\section*{The ramp-rate exponent of transient displacement}

Consider a model silicon crystal in which an implant has left excess self-interstitials stored in clusters. While the clusters dissolve, the interstitials they release speed up the diffusion of a dopant. The problems below find how the resulting displacement depends on the heating rate. At each prompt marked \emph{Predict}, commit to an answer before reading on.

\subsection*{The model}

Depth $z$ is measured from the surface, $T$ is the absolute temperature and $k$ is Boltzmann's constant. The supersaturation $S=C_I/C_I^*$ is the concentration of free interstitials divided by its equilibrium value. There are five premises.

\begin{enumerate}
\item The clusters lie in a thin plane at depth $a$ and hold $Q$ interstitials per unit area, with $Q=Q_0$ at the start. ``Equal damage'' means equal $Q_0$, equal $a$ and the same kind of cluster.
\item As long as $Q>0$, the clusters fix the supersaturation in their plane at $S=S_0e^{E_c/kT}$. Here $E_c>0$ is the energy per interstitial in a cluster, measured from the perfect lattice. Once $Q=0$, $S=1$ everywhere.
\item Free interstitials have diffusivity $D_I$ and transport product $D_IC_I^*=P_0e^{-E_{SD}/kT}$, where $E_{SD}$ is the activation energy of self-diffusion by interstitials. The surface holds $S=1$, and there is no other sink. The profile is steady at each instant, and the stock of free interstitials is left out of the balance.
\item A dilute, fully mobile dopant marker lies below the clusters, deep enough that it does not reach their plane. It diffuses by way of interstitials with $D=D^*S$, where $D^*=D_0e^{-E_B/kT}$ is its equilibrium diffusivity.
\item The temperature is uniform. All energies and prefactors are constants, with $E_c<E_B<E_{SD}$. While clusters remain, $S\gg1$, and $S-1$ is replaced by $S$ in the rates.
\end{enumerate}

\subsection*{Problem 1. Two rates and two energies}

Find the rate at which the clusters lose interstitials and the excess diffusivity of the marker. Give the activation energy of each.

\emph{Predict.} The supersaturation falls as the crystal gets hotter. Does the excess diffusivity fall too?

\paragraph{Solution.}
A steady profile obeys $d^2C_I/dz^2=0$ on either side of the cluster plane. Above the plane it is a straight line from $C_I^*$ at the surface to $SC_I^*$ at depth $a$. Below the plane it is flat, because no sink there draws a flux. The marker therefore sees the same $S$ as the clusters.

By Fick's law the flux to the surface is $J=D_IC_I^*(S-1)/a$. With premise 5,
\begin{equation}\label{eq:flux}
-\frac{dQ}{dt}=J=J_0e^{-E_r/kT},\qquad J_0=\frac{P_0S_0}{a},\qquad E_r=E_{SD}-E_c .
\end{equation}
The excess diffusivity $\Delta D=D^*(S-1)$ becomes
\begin{equation}\label{eq:excess}
\Delta D=D_1e^{-E_d/kT},\qquad D_1=D_0S_0,\qquad E_d=E_B-E_c .
\end{equation}
We call $E_r$ the dissolution energy and $E_d$ the enhanced-diffusion energy. The ordering in premise 5 gives
\begin{equation}\label{eq:r}
r\equiv\frac{E_d}{E_r},\qquad 0<r<1 .
\end{equation}
Since $E_d>0$, the excess diffusivity rises with temperature even though $S$ falls. Since $E_r>E_d$, the dissolution rate rises more steeply still.

\subsection*{Problem 2. From diffusivity to displacement}

The diffusivity of the marker is uniform in space but changes with time. Find the quantity that measures how far the transient moves the dopant.

\emph{Predict.} Do successive stages of an anneal add their displacements, or the squares of their displacements?

\paragraph{Solution.}
Normalise the marker profile $C(z,t)$ to unit area, and let it vanish far from its centre on both sides. It obeys $\partial C/\partial t=D(t)\,\partial^2C/\partial z^2$. Two integrations by parts show that the mean depth stays fixed and that the variance $\sigma^2$ grows as
\begin{equation}
\frac{d\sigma^2}{dt}=D(t)\int z^2\,\frac{\partial^2C}{\partial z^2}\,dz=2D(t).
\end{equation}
So the squares add. Writing $D=D^*+\Delta D$ splits the growth of the variance into an equilibrium part and a transient part. The transient ``$Dt$'' product $\Theta$ and the transient root-mean-square displacement $\ell$ are defined by
\begin{equation}\label{eq:theta}
\Theta=\int\Delta D\,dt,\qquad \ell=\sqrt{2\Theta}.
\end{equation}
The integral runs until the clusters are gone, because $\Delta D=0$ from then on.

\subsection*{Problem 3. Dissolution at a fixed temperature}

Hold the crystal at temperature $T$ until $Q=0$, and find $\Theta$.

\emph{Predict.} Which moves the dopant farther, a hot anneal or a cool one, if each removes all the clusters?

\paragraph{Solution.}
By \eqref{eq:flux} the clusters last for a time $Q_0/J$. Multiplying by the constant $\Delta D$ gives
\begin{equation}\label{eq:iso}
\Theta_{\mathrm{iso}}(T)=\Theta_0\,e^{(E_r-E_d)/kT},\qquad
\Theta_0=\frac{Q_0D_1}{J_0}=\frac{Q_0aD_0}{P_0}.
\end{equation}
The energy in the exponent, $E_r-E_d=E_{SD}-E_B$, is positive, so the cool anneal moves the dopant farther. Cooling lengthens the transient by a larger factor than it lowers the diffusivity.

Both $S_0$ and $E_c$ have cancelled from $\Theta_{\mathrm{iso}}$. For any temperature history they cancel from the contribution of an interstitial that leaves at a given temperature, since dividing \eqref{eq:excess} by \eqref{eq:flux} gives
\begin{equation}\label{eq:cost}
d\Theta=\Theta_{\mathrm{iso}}(T)\,\frac{(-dQ)}{Q_0}.
\end{equation}
Each interstitial thus contributes an amount set by the temperature at which it leaves. A ramp changes $\Theta$ by changing the temperatures at which the interstitials leave.

\subsection*{Problem 4. An Arrhenius rate on a linear ramp}

Let the temperature rise at the constant rate $\beta=dT/dt$. Time integrals of \eqref{eq:flux} and \eqref{eq:excess} then take the form $I(E,T)/\beta$, with
\begin{equation}
I(E,T)=\int_0^T e^{-E/kT'}\,dT' .
\end{equation}
We take the lower limit as zero; a start at $T_0$ would remove the fraction $I(E,T_0)/I(E,T)$ of the integral. Write $I$ as its final integrand times an effective temperature interval, and bound that interval.

\emph{Predict.} For $E\gg kT$, is the effective interval comparable with $T$ or a small part of it?

\paragraph{Solution.}
Put $y=E/kT$ and substitute $u=E/kT'$, so that $dT'=-(E/k)\,du/u^2$. Then
\begin{equation}\label{eq:p}
I(E,T)=\frac{E}{k}\,p(y),\qquad p(y)=\int_y^\infty\frac{e^{-u}}{u^2}\,du .
\end{equation}
The shift $u=y+v$ takes the exponential outside:
\begin{equation}\label{eq:g}
p(y)=\frac{e^{-y}}{y^2}\,g(y),\qquad g(y)=\int_0^\infty\frac{e^{-v}}{(1+v/y)^2}\,dv .
\end{equation}
Hence $I=(T/y)\,g(y)\,e^{-y}$, and the effective interval is $(T/y)\,g(y)$.

For $w>0$ the function $(1+w)^{-2}$ is less than $1$ and lies between $1-2w$ and $1-2w+3w^2$. Set $w=v/y$ and integrate against $e^{-v}$:
\begin{equation}\label{eq:bounds}
g(y)<1,\qquad 1-\frac{2}{y}<g(y)<1-\frac{2}{y}+\frac{6}{y^2}.
\end{equation}
For large $y$, therefore, $g$ tends to $1$ and the interval tends to $kT^2/E$, the fraction $1/y$ of $T$.

Three further properties follow from these integrals. First, $g(y)$ increases with $y$, because its integrand does. Second, $g(y)/y=\int_0^\infty e^{-yw}(1+w)^{-2}\,dw$ decreases with $y$. Third, differentiating \eqref{eq:p} and using \eqref{eq:g} gives
\begin{equation}\label{eq:logp}
\frac{d\ln p}{dy}=-\frac{1}{g(y)} .
\end{equation}

\subsection*{Problem 5. The temperature at which the clusters vanish}

Assume that the ramp continues until the clusters have dissolved wholly. Find the temperature $T_f$ at which this happens, and its dependence on $\beta$.

\emph{Predict.} Does $T_f$ follow a power of the ramp rate or its logarithm?

\paragraph{Solution.}
Integrating \eqref{eq:flux} up to $Q=0$ gives $Q_0=J_0I(E_r,T_f)/\beta$. Define
\begin{equation}\label{eq:defs}
x=\frac{E_r}{kT_f},\qquad \beta_0=\frac{J_0E_r}{kQ_0}.
\end{equation}
The condition for complete dissolution then reads
\begin{equation}\label{eq:end}
\frac{\beta}{\beta_0}=p(x)=\frac{e^{-x}g(x)}{x^2}.
\end{equation}
As $x$ increases, $p(x)$ falls steadily from infinity to zero, so there is one root for each $\beta$. Taking logarithms,
\begin{equation}\label{eq:logend}
x+2\ln x-\ln g(x)=\ln\frac{\beta_0}{\beta}.
\end{equation}
For $\beta\ll\beta_0$ the first term on the left dominates, and $1/T_f$ follows the logarithm of the ramp rate. From \eqref{eq:logp},
\begin{equation}\label{eq:shift}
\frac{dx}{d\ln\beta}=-g(x).
\end{equation}
A faster ramp lowers $x$ and so raises $T_f$. Because $g<1$, multiplying $\beta$ by $e$ lowers $x$ by less than one.

\subsection*{Problem 6. The exponent}

Find $\Theta$ for a ramp that dissolves the clusters wholly, and extract its leading dependence on $\beta$.

\emph{Predict.} The time spent in each kelvin is proportional to $1/\beta$. Is $\Theta$ proportional to $1/\beta$ as well? Will $E_c$ cancel, as it did in Problem 3?

\paragraph{Solution.}
Since $E_d/kT_f=rx$, equations \eqref{eq:excess}, \eqref{eq:theta} and \eqref{eq:p} give
\begin{equation}\label{eq:ramp}
\Theta=\frac{D_1}{\beta}\,I(E_d,T_f)=\frac{D_1E_d}{k\beta}\,p(rx).
\end{equation}
Insert $\beta=\beta_0p(x)$. The prefactor becomes $D_1E_d/(k\beta_0)=r\Theta_0$, so that
\begin{equation}\label{eq:ratio}
\Theta=r\Theta_0\,\frac{p(rx)}{p(x)}=h(x)\,\Theta_0\,e^{(1-r)x},\qquad
h(x)=\frac{g(rx)}{r\,g(x)}.
\end{equation}
By \eqref{eq:iso} this is $\Theta=h(x)\,\Theta_{\mathrm{iso}}(T_f)$. Because $g(y)/y$ decreases and $rx<x$, we have $h>1$. This agrees with \eqref{eq:cost}: the interstitials leave below $T_f$, where each contributes more than it would at $T_f$. For large $x$, $h$ tends to $1/r$.

\emph{Predict.} Which factor in \eqref{eq:ratio} carries the strong dependence on $\beta$, and which equation eliminates it?

It is the exponential, and \eqref{eq:end} gives $e^x=(\beta_0/\beta)\,g(x)/x^2$. Raising this to the power $1-r$ and substituting,
\begin{equation}\label{eq:main}
\Theta=\Theta_0\left(\frac{\beta}{\beta_0}\right)^{-(1-r)}
\frac{g(rx)}{r\,g(x)^{r}}\left(\frac{kT_f}{E_r}\right)^{2(1-r)} .
\end{equation}
For large $x$ the factors $g$ tend to $1$. The last factor is $x^{-2(1-r)}$, which by \eqref{eq:logend} varies as a power of $\ln(\beta_0/\beta)$. Up to these slowly varying factors, at equal damage,
\begin{equation}\label{eq:law}
\Theta\propto\beta^{-(1-E_d/E_r)},\qquad
1-\frac{E_d}{E_r}=\frac{E_{SD}-E_B}{E_{SD}-E_c}.
\end{equation}
The displacement $\ell=\sqrt{2\Theta}$ has half this exponent.

The dependence is weaker than $1/\beta$. In \eqref{eq:ramp} the faster ramp does supply the factor $1/\beta$, but it also carries the clusters to a higher $T_f$, and the integral $I(E_d,T_f)$ grows as $\beta^r$ at leading order. The energy $E_c$ does not cancel, because it helps to decide how far $T_f$ moves. As a check, setting $r=1$ in \eqref{eq:main} gives $\Theta=\Theta_0$ at every ramp rate, as \eqref{eq:cost} requires when $E_B=E_{SD}$.

\subsection*{Problem 7. What the slow factors do to the exponent}

Find the local exponent $n=-d\ln\Theta/d\ln\beta$ with all factors kept, and compare it with $1-r$.

\emph{Predict.} The factor $T_f^{2(1-r)}$ in \eqref{eq:main} grows with $\beta$. Is $n$ above or below $1-r$?

\paragraph{Solution.}
Take the logarithmic derivative of \eqref{eq:ramp}. Equations \eqref{eq:logp} and \eqref{eq:shift} give $d\ln p(rx)/d\ln\beta=r\,g(x)/g(rx)$, and therefore
\begin{equation}\label{eq:n}
n=1-r\,\frac{g(x)}{g(rx)}=1-\frac{1}{h(x)}.
\end{equation}
Since $h>1$, $n$ is positive. Since $g$ increases, $g(x)>g(rx)$, and $n$ is below $1-r$:
\begin{equation}\label{eq:nbounds}
0<n<1-r .
\end{equation}
A faster ramp thus lowers $\Theta$, but by less than the leading law states. For $rx\gg1$, the bounds \eqref{eq:bounds} give $g(x)/g(rx)=1-2/x+2/(rx)+O(x^{-2})$, so
\begin{equation}\label{eq:napprox}
n=(1-r)\left(1-\frac{2kT_f}{E_r}\right)+O(x^{-2}).
\end{equation}
The leading exponent is too large by a fraction that is $2kT_f/E_r$ to first order.

\subsection*{Problem 8. The two conditions of the law}

The law \eqref{eq:law} rests on equal damage and on complete dissolution during the ramp. (a) Find how $\Theta$ depends on the damage. (b) Let the ramp stop at a peak temperature $T_p$, which is then held until the clusters are gone. Find the largest rate for which \eqref{eq:main} applies, and find $\Theta$ above that rate.

\emph{Predict.} Does twice the damage give twice the $\Theta$? Can a fast enough ramp bring $\Theta$ to zero?

\paragraph{Solution.}
(a) We have $\Theta_0\propto Q_0a$ and $\beta_0\propto1/(Q_0a)$. Equation \eqref{eq:main} then gives, at leading order,
\begin{equation}\label{eq:damage}
\Theta\propto(Q_0a)^{r}\,\beta^{-(1-r)} .
\end{equation}
The growth with damage is less than proportional, because the added interstitials leave at higher temperatures.

(b) The clusters vanish during the ramp if $T_f\le T_p$. With $x_p=E_r/kT_p$, equation \eqref{eq:end} turns this into
\begin{equation}\label{eq:crit}
\beta\le\beta_c=\beta_0\,p(x_p).
\end{equation}
For $\beta>\beta_c$ the ramp integrals end at the fixed temperature $T_p$, so both scale as $1/\beta$. The ramp removes the fraction $\beta_c/\beta$ of the interstitials and contributes $(\beta_c/\beta)\,h(x_p)\,\Theta_{\mathrm{iso}}(T_p)$. By \eqref{eq:cost} the rest contribute $(1-\beta_c/\beta)\,\Theta_{\mathrm{iso}}(T_p)$ during the hold. The sum is
\begin{equation}\label{eq:hold}
\Theta=\Theta_{\mathrm{iso}}(T_p)\left[1+\frac{\beta_c}{\beta}\,\bigl(h(x_p)-1\bigr)\right],\qquad \beta>\beta_c .
\end{equation}
Above $\beta_c$ the power law ends, and $\Theta$ falls toward the floor $\Theta_{\mathrm{iso}}(T_p)$ set by the peak temperature.

\subsection*{Problem 9. Two ramps at equal damage}

Compare ramps of $\beta_1=150\,{}^\circ\mathrm{C/s}$ and $\beta_2=400\,{}^\circ\mathrm{C/s}$; a rate has the same value in $\mathrm{K/s}$. Both run from $T_0=700\,\mathrm{K}$ to $T_p=1300\,\mathrm{K}$. The following parameters are assumed, so the results are those of the model:
\begin{itemize}
\item energies $E_{SD}=5.0\,\mathrm{eV}$, $E_B=3.5\,\mathrm{eV}$ and $E_c=1.0\,\mathrm{eV}$;
\item prefactors $P_0=1.0 \times 10^{26}\,\mathrm{cm^{-1}\,s^{-1}}$, $D_0=1\,\mathrm{cm^2/s}$ and $S_0=1$;
\item damage $Q_0=1.0 \times 10^{14}\,\mathrm{cm^{-2}}$ at depth $a=50\,\mathrm{nm}$.
\end{itemize}
Estimate the ratios of $\Theta$ and of $\ell$ from the leading law, check its conditions, and then evaluate the full formula.

\emph{Predict.} The second ramp is 2.67 times as fast as the first. Will it halve the displacement?

\paragraph{Solution.}
The energies are $E_r=4.0\,\mathrm{eV}$ and $E_d=2.5\,\mathrm{eV}$, so $r=0.625$ and the leading exponent is $1-r=0.375$. The law \eqref{eq:law} gives
\begin{equation}\label{eq:estimate}
\frac{\Theta_2}{\Theta_1}\approx\left(\frac{\beta_2}{\beta_1}\right)^{-(1-r)}=0.692,\qquad
\frac{\ell_2}{\ell_1}\approx 0.832 .
\end{equation}
The prefactors and the damage drop out of this estimate, but they decide whether its conditions hold. They give $\beta_0=9.28 \times 10^{21}\,\mathrm{K/s}$ and, from \eqref{eq:crit}, $\beta_c=2150\,\mathrm{K/s}$. Both rates are below $\beta_c$, so both ramps dissolve the clusters wholly before the peak.

Now solve \eqref{eq:end} for $x$ at each rate, and evaluate \eqref{eq:main} and \eqref{eq:n}:
\begin{center}
\begin{tabular}{lcc}
\hline
 & slower ramp & faster ramp\\
\hline
$\beta$ (K/s) & $150$ & $400$\\
$x$ & $38.23$ & $37.30$\\
$T_f$ (K) & $1214$ & $1244$\\
$\Theta$ ($\mathrm{nm^2}$) & $1312$ & $924$\\
$\ell$ (nm) & $51.2$ & $43.0$\\
$n$ & $0.3574$ & $0.3570$\\
\hline
\end{tabular}
\end{center}
The lowest supersaturation while clusters remain occurs at the end of the faster dissolution, where $S=1.1 \times 10^{4}$. Replacing $S-1$ by $S$ therefore changes the rates by a fraction of at most about $8.9 \times 10^{-5}$. Starting at $T_0$ instead of zero removes at most the fraction $8.2 \times 10^{-9}$ from any of the four integrals $I(E_r,T_f)$ and $I(E_d,T_f)$.

The faster ramp raises $T_f$ by $30\,\mathrm{K}$. Multiplying the first ratio in \eqref{eq:estimate} by the slow factor $(T_{f2}/T_{f1})^{2(1-r)}=1.019$ gives $0.705$. Including the factors $g$ as well gives
\begin{equation}
\frac{\Theta_2}{\Theta_1}=0.704,\qquad \frac{\ell_2}{\ell_1}=0.839 .
\end{equation}
Both ratios lie above the leading estimates, as \eqref{eq:nbounds} requires. For the slower ramp the first-order formula \eqref{eq:napprox} gives $n\approx 0.355$, against $0.357$ from \eqref{eq:n}.

The transient $\Theta$ falls almost as a power of the ramp rate up to $\beta_c$, and then levels off toward the floor $\Theta_{\mathrm{iso}}(T_p)=327\,\mathrm{nm^2}$. The full result in the plot is \eqref{eq:main} below $\beta_c$ and \eqref{eq:hold} above it, with the damage and parameters of this problem and a hold at $T_p=1300\,\mathrm{K}$ until the clusters are gone. The leading law \eqref{eq:law}, matched to the full result at $\beta_2$, is only slightly too steep below $\beta_c$ but misses the floor altogether.

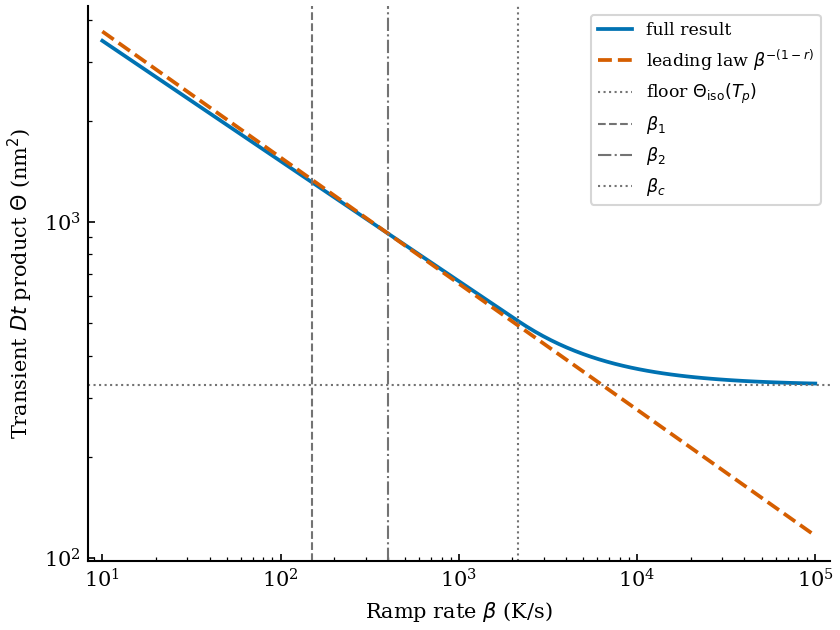

The comparison depends on the damage being equal: by \eqref{eq:damage}, raising $Q_0a$ by the factor $(\beta_2/\beta_1)^{(1-r)/r}=1.80$ would cancel the gain at leading order. At equal damage the faster ramp does not halve the displacement. It lowers the transient $Dt$ by 30 percent and the transient displacement by 16 percent, from $51.2\,\mathrm{nm}$ to $43.0\,\mathrm{nm}$.